Dear colleague,

Replacing the sharp Fermi step of a metal by a smooth function of width $\sigma$ shifts the computed energy and lattice parameter that you would set beside your measurements. I work out both shifts for the cold smearing of Marzari and Vanderbilt, with Gaussian smearing as the comparison, as a problem on a model of rock-salt TiN.

## The problem

**Measured data.** The compiled elastic constants of TiN are $C_{11}$ = 625 GPa and $C_{12}$ = 165 GPa (X. Wang et al. 2016). A second compilation gives a bulk modulus of 288 GPa (Krasnenko 2013). The compiled cohesive energy is 6.69 eV per atom (listed in *Semi-Empirical Force-Field Model for the Ti1−xAlxN*). No temperature is stated for these values, and I assign them to the static lattice of the model.

**Model.** All extensive quantities refer to one formula unit of two atoms. I assume a volume $V_0$ = 20 Å³ and $N$ = 1 conduction electron in a single parabolic band of fixed mass, with an assumed Fermi energy $E_F$ = 2 eV above the band bottom at $V_0$. These three numbers are round parameters, so the shifts computed below belong to the model and are not properties of TiN. With energies measured from the band bottom and both spins counted, the density of states is

$$D(\varepsilon)=\frac{3N}{2E_F}\left(\frac{\varepsilon}{E_F}\right)^{1/2},\qquad \varepsilon>0. \tag{1}$$

The levels do not depend on their occupations. The ions, the filled bands and the position of the band bottom contribute an energy $U(V)$ that does not depend on $\sigma$. I choose $U$ so that the unsmeared total energy has its minimum at $V_0$, with the measured bulk modulus.

**Smearing.** For a level $\varepsilon$ and a chemical potential $\mu$ I write $x=(\mu-\varepsilon)/\sigma$, so that levels below $\mu$ have positive $x$. A kernel $d(x)$ of unit area defines the occupation $f$ and the moments $M_n$:

$$f(x)=\int_{-\infty}^{x}d(y)\,dy,\qquad M_n=\int_{-\infty}^{\infty}x^n d(x)\,dx .$$

The kernel is to be taken from the family

$$d_a(x)=\frac{1-2au}{\sqrt\pi}\,e^{-u^2},\qquad u=x-a, \tag{2}$$

where $a$ is real and $a=0$ is Gaussian smearing. The width is $\sigma$ = 0.3 eV. You require the relative shift of the lattice parameter to stay below 10 parts per million (ppm).

**Questions.**

1. Which kernel has $M_1=M_2=0$ and a positive occupation? What are its largest occupation and its entropy function?
2. How does the free energy $F$ at fixed electron number differ from the unsmeared band energy $E_0$?
3. How large is that difference in the model, and what fraction of the cohesive energy does it represent?
4. How far does the lattice parameter move, and what is the largest width that meets your tolerance?
5. At that width, how widely may the sampled levels be spaced if the relative ripple of the smeared density of states is to stay below 0.01?

## 1. The kernel, the occupation and the entropy

All moments follow from the generating function $G(s)=\sum_n M_ns^n/n!$. The Gaussian integral $\int e^{-u^2+su}\,du=\sqrt\pi\,e^{s^2/4}$ and its derivative with respect to $s$ give

$$G(s)=\int_{-\infty}^{\infty}d_a(x)\,e^{sx}\,dx=(1-as)\,e^{as+s^2/4}. \tag{3}$$

In the logarithm the terms linear in $s$ cancel:

$$\ln G=\left(\tfrac12-a^2\right)\frac{s^2}{2}-\frac{a^3s^3}{3}-\frac{a^4s^4}{4}-\dots$$

Exponentiating and comparing powers, I find

$$M_0=1,\quad M_1=0,\quad M_2=\tfrac12-a^2,\quad M_3=-2a^3,\quad M_4=3M_2^2-6a^4 .$$

The Gaussian therefore has $M_2=1/2$, $M_3=0$ and $M_4=3/4$, while the second moment vanishes for $a=\pm1/\sqrt2$. The occupation decides between the two signs. Integration of (2) gives

$$f_a(x)=\frac{1+\operatorname{erf}u}{2}+\frac{a}{\sqrt\pi}\,e^{-u^2}.$$

For $a>0$ both terms are positive. For $a<0$ the kernel is negative on the whole half-line $u<1/(2a)$, and so is its integral from $-\infty$. The required choice is $a=1/\sqrt2$, which is cold smearing:

$$d(x)=\frac{2-\sqrt2\,x}{\sqrt\pi}\,e^{-u^2},\qquad f(x)=\frac{1+\operatorname{erf}u}{2}+\frac{e^{-u^2}}{\sqrt{2\pi}},\qquad u=x-\frac1{\sqrt2}. \tag{4}$$

Its moments are

$$M_1=M_2=0,\qquad M_3=-\frac1{\sqrt2},\qquad M_4=-\frac32 .$$

The kernel is positive for $x<\sqrt2$ and negative for $x>\sqrt2$. The occupation thus rises from zero to a maximum at $x=\sqrt2$ and then falls toward one. At the maximum $u=1/\sqrt2$, and

$$f_{\max}=\frac{1+\operatorname{erf}(1/\sqrt2)}{2}+\frac{e^{-1/2}}{\sqrt{2\pi}}=1.083.$$

At your width, this overfilled level lies $\sqrt2\,\sigma$ = 0.424 eV below the chemical potential.

To define the entropy function $S(x)$, take levels $\varepsilon_i$ with fixed weights $w_i$ that include spin and Brillouin-zone weight, and form the grand potential

$$\Omega_\sigma(\mu)=\sum_i w_i\left[(\varepsilon_i-\mu)f(x_i)-\sigma S(x_i)\right]=-\sigma\sum_i w_i\,g(x_i),\qquad g=xf+S. \tag{5}$$

I require $\partial\Omega_\sigma/\partial\varepsilon_i=w_if(x_i)$, so that the band contribution to the pressure is $-\sum_i w_if(x_i)\,\partial\varepsilon_i/\partial V$. This means $g'=f$. Since $g'=f+xd+S'$, the condition is $S'=-xd$, and I fix the constant by giving an empty level no entropy, $S(-\infty)=0$. For the family (2),

$$x\,d_a=\frac{a(1-2u^2)+(1-2a^2)u}{\sqrt\pi}\,e^{-u^2},\qquad S_a=\frac{\tfrac12-a^2-au}{\sqrt\pi}\,e^{-u^2},$$

where the integration uses $(ue^{-u^2})'=(1-2u^2)e^{-u^2}$. The Gaussian has $S=e^{-x^2}/(2\sqrt\pi)$, and cold smearing has

$$S(x)=-\frac{u\,e^{-u^2}}{\sqrt{2\pi}}. \tag{6}$$

This function is odd in $u$. Its positive and negative parts cancel in an integral over a constant density of states, so the total entropy of cold smearing comes from the variation of $D$ with energy.

## 2. The free energy

The relation $g'=f$ also gives $-\partial\Omega_\sigma/\partial\mu=\sum_i w_if(x_i)$, the electron count. Setting this count equal to $N$ fixes $\mu$, and the free energy is

$$F=\Omega_\sigma(\mu)+\mu N=E-\sigma\mathcal S,\qquad E=\sum_i w_i\varepsilon_if(x_i),\qquad \mathcal S=\sum_i w_iS(x_i). \tag{7}$$

The condition on the count makes $\Omega_\sigma+\mu N$ stationary in $\mu$. From here through question 4, I take the sums to be converged, so that $\sum_iw_i$ becomes $\int D(\varepsilon)\,d\varepsilon$.

Because the occupation (4) is not monotonic, I have to show that $\mu$ is unique. For the band (1), which has $D(0)=0$, an integration by parts gives

$$\frac{\partial}{\partial\mu}\int_0^\infty D(\varepsilon)f(x)\,d\varepsilon=\int_0^\infty \frac{dD}{d\varepsilon}\,f(x)\,d\varepsilon>0,$$

since both factors are positive. The count increases from zero without bound, and one value of $\mu$ yields $N$ electrons.

The next step writes smearing as a convolution. With $\theta$ the unit step,

$$g(x)=\int_{-\infty}^{\infty}d(y)\,(x-y)\,\theta(x-y)\,dy,$$

because both sides have the second derivative $d(x)$ and both vanish, with their first derivatives, as $x\to-\infty$. The unsmeared grand potential is $\Omega_0(\mu)=-\sum_iw_i(\mu-\varepsilon_i)\theta(\mu-\varepsilon_i)$. Inserting the integral for $g$ into (5) therefore gives

$$\Omega_\sigma(\mu)=\int_{-\infty}^{\infty}d(y)\,\Omega_0(\mu-\sigma y)\,dy. \tag{8}$$

Now let $D$ be smooth and nonzero in a window around $E_F$, and let $\Omega_0$ grow no faster than a power of its argument; the band (1) meets both premises. To carry $\mu-\sigma y$ out of the window, $|y|$ must be at least of order $1/\sigma$. The Gaussian factor in the kernel makes the contribution of such $y$ vanish faster than any power as $\sigma\to0$. A Taylor expansion under the integral then yields an asymptotic series with terms $(-\sigma)^nM_n\Omega_0^{(n)}/n!$. Since $\Omega_0''=-D$ and $M_1=0$, the change $\delta\Omega=\Omega_\sigma-\Omega_0$ is

$$\delta\Omega=-\frac{M_2}{2}D\,\sigma^2+\frac{M_3}{6}D'\sigma^3-\frac{M_4}{24}D''\sigma^4+O(\sigma^5). \tag{9}$$

Primes on $D$ and $\delta\Omega$ denote energy derivatives, and from now on these functions are evaluated at $E_F$.

To pass to fixed electron number, put $\mu=E_F+\delta\mu$. The unsmeared function $\Omega_0+\mu N$ is stationary at $E_F$, where it equals $E_0$, so

$$F=E_0-\tfrac12D\,\delta\mu^2+\delta\Omega+\delta\Omega'\,\delta\mu+\dots$$

Stationarity in $\delta\mu$ gives, to leading order in the shift,

$$\delta\mu=\frac{\delta\Omega'}{D},\qquad F-E_0=\delta\Omega+\frac{(\delta\Omega')^2}{2D}. \tag{10}$$

For cold smearing the $\sigma^2$ term of (9) is absent. The chemical potential moves by $\delta\mu=-D''\sigma^3/(6\sqrt2\,D)$, and the last term of (10) is of order $\sigma^6$. The answer to the second question is

$$\boxed{F-E_0=-\frac{D'(E_F)\,\sigma^3}{6\sqrt2}+\frac{D''(E_F)\,\sigma^4}{16}+O(\sigma^5).} \tag{11}$$

For small widths, $F$ lies below $E_0$ when the density of states rises through the Fermi level and above $E_0$ when it falls. For the Gaussian the odd moments vanish and the last term of (10) enters at fourth order:

$$F-E_0=-\frac{D\,\sigma^2}{4}+\left(\frac{D'^2}{D}-D''\right)\frac{\sigma^4}{32}+O(\sigma^6). \tag{12}$$

The smeared band energy $E$ follows from $F$. Differentiating (5) at fixed $\mu$ gives $\partial\Omega_\sigma/\partial\sigma=-\sum_iw_i(g-xg')=-\mathcal S$. By stationarity in $\mu$, this is also $\partial F/\partial\sigma$ at fixed $N$, and hence

$$E=F-\sigma\frac{\partial F}{\partial\sigma}. \tag{13}$$

A term of order $\sigma^n$ in $F$ thus appears in $E$ multiplied by $1-n$. For cold smearing,

$$E-E_0=\frac{D'\sigma^3}{3\sqrt2}-\frac{3D''\sigma^4}{16}+O(\sigma^5). \tag{14}$$

If you are given both $F$ and $E$ from one calculation, you can remove the cubic term by forming $(2F+E)/3=E_0-D''\sigma^4/48+O(\sigma^5)$.

## 3. The energies of the model

The band (1) has $E_0=3NE_F/5$ = 1.20 eV, and at the Fermi level

$$D=\frac{3N}{2E_F}=0.750\ \mathrm{eV^{-1}},\qquad D'=\frac{D}{2E_F}=0.1875\ \mathrm{eV^{-2}},$$

$$D''=-\frac{D}{4E_F^2}=−0.0469\ \mathrm{eV^{-3}}.$$

The two terms of (11) are

$$-\frac{(0.1875\ \mathrm{eV^{-2}})(0.3\ \mathrm{eV})^3}{6\sqrt2}=−0.597\ \mathrm{meV},$$

$$\frac{(−0.0469\ \mathrm{eV^{-3}})(0.3\ \mathrm{eV})^4}{16}=−0.0237\ \mathrm{meV}.$$

The corresponding terms of the Gaussian series (12) are −16.9 meV and 0.0237 meV.

To measure what the truncation leaves out, I also solve $\int Df\,d\varepsilon=N$ numerically for $\mu$ and evaluate (7) by quadrature, with no expansion in $\sigma$.

| Smearing and method | $F-E_0$ (meV) | $E-E_0$ (meV) |
|---|---|---|
| Cold, series through $\sigma^4$ | -0.620 | 1.264 |
| Cold, quadrature | -0.624 | 1.279 |
| Gaussian, series through $\sigma^4$ | -16.851 | 16.804 |
| Gaussian, quadrature | -16.851 | 16.803 |

Each series value agrees with its quadrature value to within 2 percent, and I use the series from here on. The Gaussian shift of the free energy is 27.2 times the cold one. Applied to the cold quadrature values, the combination $(2F+E)/3$ differs from $E_0$ by 0.011 meV, less than a tenth of the shift of $F$ itself.

The cohesive energy per atom is half the difference between the energy of the two free atoms and $U+F$. With the free-atom energies and the volume held fixed, smearing raises it by $-(F-E_0)/2$. This is 0.310 meV per atom for cold smearing and 8.43 meV per atom for the Gaussian. Relative to the compiled 6.69 eV per atom, the model's shifts are 46 ppm and 0.13 percent, respectively.

## 4. The lattice parameter

At fixed band mass the density of states is proportional to $V\sqrt\varepsilon$, so at fixed electron number $E_F\propto V^{-2/3}$. The band problem contains the two energies $E_F$ and $\sigma$ and no other, which makes $F$ a homogeneous function of first degree in them. Euler's theorem and (13) give

$$E_F\frac{\partial F}{\partial E_F}=F-\sigma\frac{\partial F}{\partial\sigma}=E .$$

The band pressure at fixed $N$ and $\sigma$ is therefore

$$P=-\frac{\partial F}{\partial V}=\frac{2E_F}{3V}\frac{\partial F}{\partial E_F}=\frac{2E}{3V}.$$

The same relation holds at $\sigma=0$, and $U$ does not depend on $\sigma$. At $V_0$, smearing thus adds the pressure

$$\Delta P=\frac{2(E-E_0)}{3V_0}. \tag{15}$$

In a cubic crystal, a strain $\eta$ along each of the three axes produces the normal stress $(C_{11}+2C_{12})\eta$ and the relative volume change $3\eta$. The bulk modulus is then

$$B=\frac{C_{11}+2C_{12}}{3}=\frac{625\ \mathrm{GPa}+2\times165\ \mathrm{GPa}}{3}=318\ \mathrm{GPa}.$$

The minimum of $U+F$ lies where the elastic pressure $-3B\eta$ cancels $\Delta P$. To first order in $\Delta P$, the relative shift of the lattice parameter is

$$\eta=\frac{\Delta P}{3B}=\frac{2(E-E_0)}{9BV_0}. \tag{16}$$

Here $BV_0$ = 39.7 eV. For cold smearing the added pressure is 6.75 MPa, and

$$\eta=\frac{2\times1.26\ \mathrm{meV}}{9\times39.7\ \mathrm{eV}}=7.07\ \mathrm{ppm}.$$

For the Gaussian the pressure is 89.7 MPa and the shift is 94.0 ppm. Both smearings expand the model lattice. With the other compiled modulus, 288 GPa, the shifts become 7.82 ppm and 104 ppm. With either modulus, cold smearing meets your tolerance at this width and Gaussian smearing misses it.

Equation (16) refers to the minimum of $U+F$. The cubic term of (14) is $-2$ times that of (11) at every volume, so minimizing $U+E$ with cold smearing would give, at leading order, a contraction twice as large as this expansion.

To find the largest admissible width, I insert the derivatives of (1) into (11) and (12), apply (13), and write $t=\sigma/E_F$. Through fourth order,

$$\frac{E-E_0}{NE_F}=\frac{t^3}{4\sqrt2}+\frac{9t^4}{128}\quad\text{(cold)},\qquad \frac{E-E_0}{NE_F}=\frac{3t^2}{8}-\frac{9t^4}{128}\quad\text{(Gaussian)}. \tag{17}$$

By (16), with the modulus from the elastic constants, your tolerance $\eta_{\max}$ allows

$$E-E_0\le\tfrac92\,BV_0\,\eta_{\max}=1.79\ \mathrm{meV}.$$

The smallest positive width at which each series in (17) reaches this value is $\sigma_{\max}$ = 0.336 eV for cold smearing and $\sigma_{\max}$ = 0.0977 eV for the Gaussian. Cold smearing admits a width 3.44 times as large.

The plot below shows the lattice shift (16), evaluated with the series (17), against the width on logarithmic axes, for $E_F$ = 2 eV, $V_0$ = 20 Å³ and $B$ = 318 GPa. The Gaussian shift grows nearly as $\sigma^2$ and the cold shift nearly as $\sigma^3$, so the factor by which cold smearing reduces the shift is largest at small widths. Each curve crosses your tolerance of 10 ppm at its own $\sigma_{\max}$.

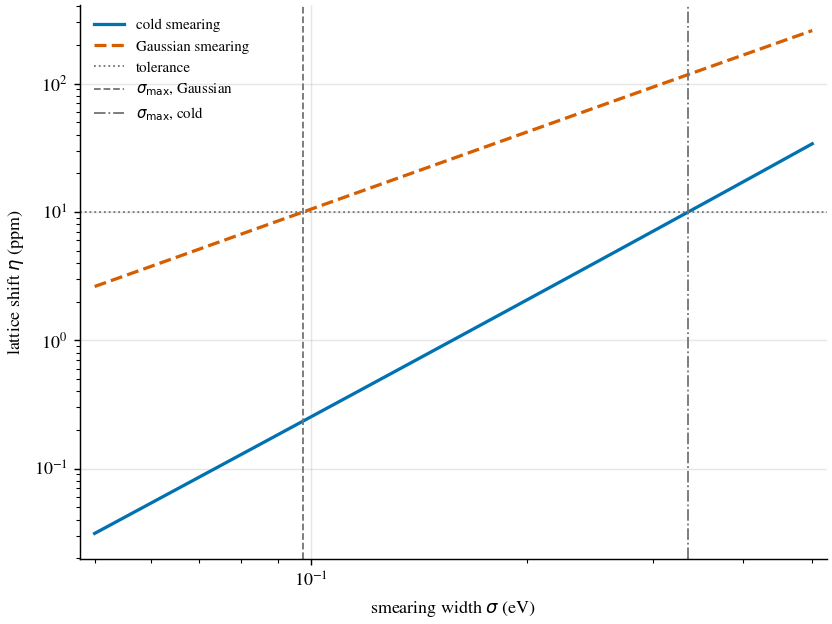

## 5. The spacing of the sampled levels

A finite Brillouin-zone mesh replaces the continuous band by discrete levels. As a model of this sampling I assume an infinite, evenly spaced ladder $\varepsilon_j=\varepsilon_0+j\Delta$, in which each level carries the weight $D\Delta$ with constant $D$. The smeared density of states is

$$D_\sigma(\mu)=\frac{D\Delta}{\sigma}\sum_j d\!\left(\frac{\mu-\varepsilon_j}{\sigma}\right).$$

This function has the period $\Delta$ in $\mu$. By the Poisson summation formula, its Fourier coefficients are values of the generating function (3) at imaginary argument:

$$\frac{D_\sigma(\mu)}{D}=\sum_{n=-\infty}^{\infty}G(-ink)\,e^{2\pi in(\mu-\varepsilon_0)/\Delta},\qquad k=\frac{2\pi\sigma}{\Delta}.$$

The term $n=0$ equals one and reproduces the continuum. I define the ripple $A$ as the amplitude of the first harmonic, formed by the terms $n=\pm1$:

$$A=2\,|G(ik)|=2\sqrt{1+a^2k^2}\;e^{-k^2/4}. \tag{18}$$

At equal width and spacing, the ripple of cold smearing exceeds that of the Gaussian by the factor $\sqrt{1+k^2/2}$. For both kernels $A$ decreases with increasing $k$, so a bound on the ripple is a lower bound on $k$. Setting $A$ = 0.01 in (18) gives $k$ = 5.15 for cold smearing and $k$ = 4.60 for the Gaussian. The largest spacings at the widths of question 4 are $\Delta=2\pi\sigma_{\max}/k$:

$$\Delta_{\text{cold}}=\frac{2\pi\times0.336\ \mathrm{eV}}{5.15}=0.410\ \mathrm{eV},\qquad \Delta_{\text{Gauss}}=\frac{2\pi\times0.0977\ \mathrm{eV}}{4.60}=0.133\ \mathrm{eV}.$$

The larger admissible width outweighs the larger ripple factor. At the widths for which the model's lattice shift with converged sums is 10 ppm, and with the ripple held to 0.01, cold smearing lets the sampled levels lie 3.08 times as far apart as Gaussian smearing does.